Lifshitz limit from independent block dispersity

Premises and scales

I take an incompressible melt of Gaussian AB diblocks with equal segment volumes and statistical segment length a. The block lengths are independent and identically distributed with mean n. In units of kT, the interaction per segment is χφ(1−φ), with φ the A fraction. I use the random phase approximation in the homogeneous state; the structure factor S is defined by the fluctuation cost per segment, ½Σ|φ_q|²/S(q).

The chains supply one length, ℓ = a√(n/6), so I set y = q²ℓ² = nq²a²/6. Segments j apart along a chain have correlation exp(−jy/n). Let u be block length divided by n, and L = ⟨exp(−uy)⟩. Integrating over segment pairs and dividing by the mean chain length 2n gives the ideal correlations

S_AA = S_BB = n(L+y−1)/y², S_AB = n(1−L)²/(2y²).

Independence factorises the cross term. Incompressibility gives

1/S = 2/(S_AA−S_AB) − 2χ = 4/(nG) − 2χ,
G = [2(L+y−1) − (1−L)²]/y².

Thus S/n depends on y, χn and the distribution's shape. The spinodal lies at χₛn = 2/max G.

Exponential blocks

Here L = 1/(1+y), so

1/S = (4/n)(1+y)²/(1+2y) − 2χ = (4/n)[t + y²/(1+2y)],

with t = 1 − χn/2; stability requires t > 0. The last term in the bracket increases from zero, so the instability is at q = 0 and χₛ(2n) = 4. The q² term vanishes there: this is a Lifshitz point.

Wavenumber limits

For y ≪ 1: 1/S = 4t/n + (nq⁴a⁴/9)[1 − 2y + O(y²)].

For y ≫ 1: 1/S = q²a²/3 + 3/n − 2χ + O(1/(ny)).

The leading q⁴ and q² terms cross at y = 1/2, or q = √(3/n)/a.

Interaction limits

The forward value is S(0) = n/(4t), which becomes (n/4)(1 + χn/2 + …) for |χ|n ≪ 1. S falls to half of it when y²/(1+2y) = t, at

yₕ = t + √(t²+t).

Near the spinodal, yₕ = √t + t + O(t^(3/2)), so the correlation length 1/qₕ = ℓ/√yₕ diverges as ℓt^(−1/4). For t ≫ 1, meaning strongly negative χn, yₕ = 2t + 1/2 + O(1/t). The leading terms cross at t = 1/4.

Dispersity on either side

I now give each block a gamma distribution with dispersity D = ⟨u²⟩ = 1 + 1/k, so L = (1+y/k)^(−k). Expanding,

G = D − 1 + (2/3)D(2−D)y + O(y²).

At D = 2, G = 1 − y²/(1+y)² has its sole maximum at y = 0. Since G < 2/y for any D, the maximum stays near zero for small δ = 2 − D, where

G = 1 − δ + (4/3)δy − y² + terms of third order in δ and y.

For small negative δ the instability remains at q = 0, with χₛn = 2/(D−1). For small positive δ it moves to y* = 2δ/3 + O(δ²), with

χₛn = 2[1 + δ + 5δ²/9 + O(δ³)].

The unstable wavelength λ = 2πℓ/√y* therefore diverges as πa√(n/δ) on approaching exponential blocks.

How does the instability reach q = 0 as the dispersity grows? I plot the full G(y) for five values of D; the position of each maximum gives the unstable wavenumber, and its height gives χₛn = 2/max G. As D increases, the maximum rises and moves to smaller y, reaching y = 0 at D = 2, where the curve starts flat; beyond this Lifshitz point it stays at y = 0 and G starts with a negative slope.

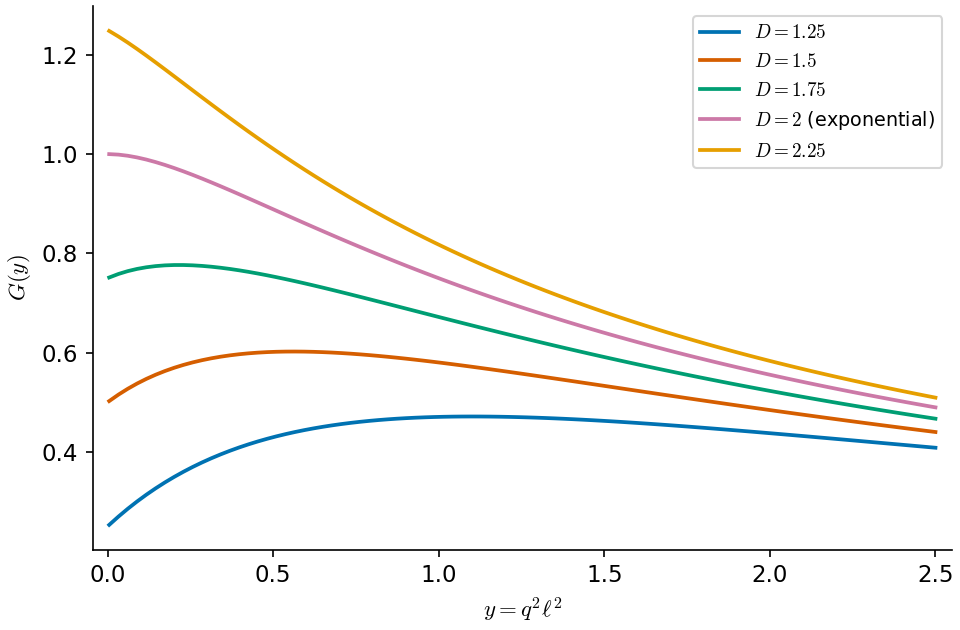

Numbers

For n = 20, I assume a model with a = 0.5 nm and χ = 0.09. Then ℓ = 0.913 nm, χₛ = 0.100, and the wavenumber crossover is at 0.775 nm⁻¹. With t = 0.100, I get S(0) = 50 and yₕ = 0.432, against 0.416 from the two-term small-t form. The correlation length is 1.39 nm.

For an assumed D = 1.9, maximising the full G gives χₛ = 0.1106 and λ = 21.1 nm; the expansions give 0.1106 and 22.2 nm.